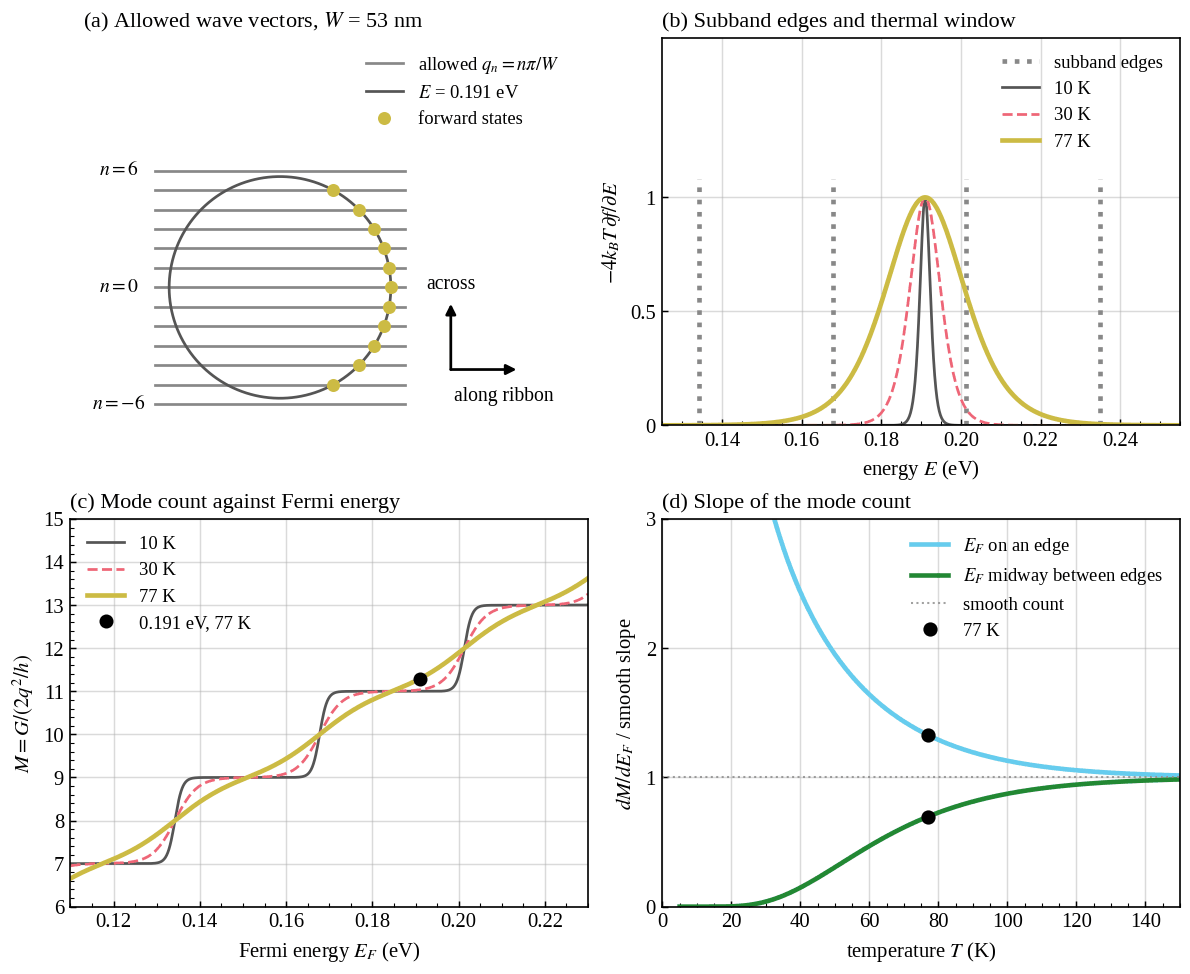

Conductance steps became the signature of ballistic transport in 1988, when they were seen in GaAs point contacts cooled below 1 K. For a graphene-like ribbon it is natural to hope for liquid nitrogen instead. The model here is a 53 nm ribbon with a Dirac band, no offset in its transverse quantisation and perfect transmission in every mode. Its subband spacing is $\Delta = 33.6$ meV, five times $k_BT$ at 77 K. Yet the yellow curve in panel (c) has no plateaus.

Panel (b) shows why. Conductance samples the subband edges through the derivative of the Fermi function, whose full width at half height is about $3.5\,k_BT$. Follow the yellow peak down its right side: it meets the next dotted edge while still above half height. Modes from that edge already contribute before the Fermi energy arrives.

For evenly spaced edges, this averaging leaves a ripple in the slope of the mode count. Relative to the smooth slope, its leading amplitude is

$$\frac{2x}{\sinh x},\qquad x=\frac{2\pi^2k_BT}{\Delta}.$$

The factor $2\pi^2\approx 20$ is what defeats the hope. At 77 K, $x\approx3.9$ and the amplitude is about 0.32, which is how far the two black dots in panel (d) stand from the dotted line. The same thermal factor damps quantum oscillations in metals.

The average climb survives: in panel (c), all three curves still gain two modes per $\Delta$, one each from $+n$ and $-n$. So missing steps at 77 K are no evidence of scattering in such a ribbon. An average slope below the ballistic one would be a more telling sign, once contact resistance is accounted for.

Panel (d) also serves as a design rule. Since $\Delta\propto1/W$, with $W$ the ribbon width, flatness depends only on the product $WT$. Find the green curve's height at 30 K; to have plateaus that flat at 77 K, the ribbon must be narrowed to $53\times30/77\approx21$ nm.

The calculation behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
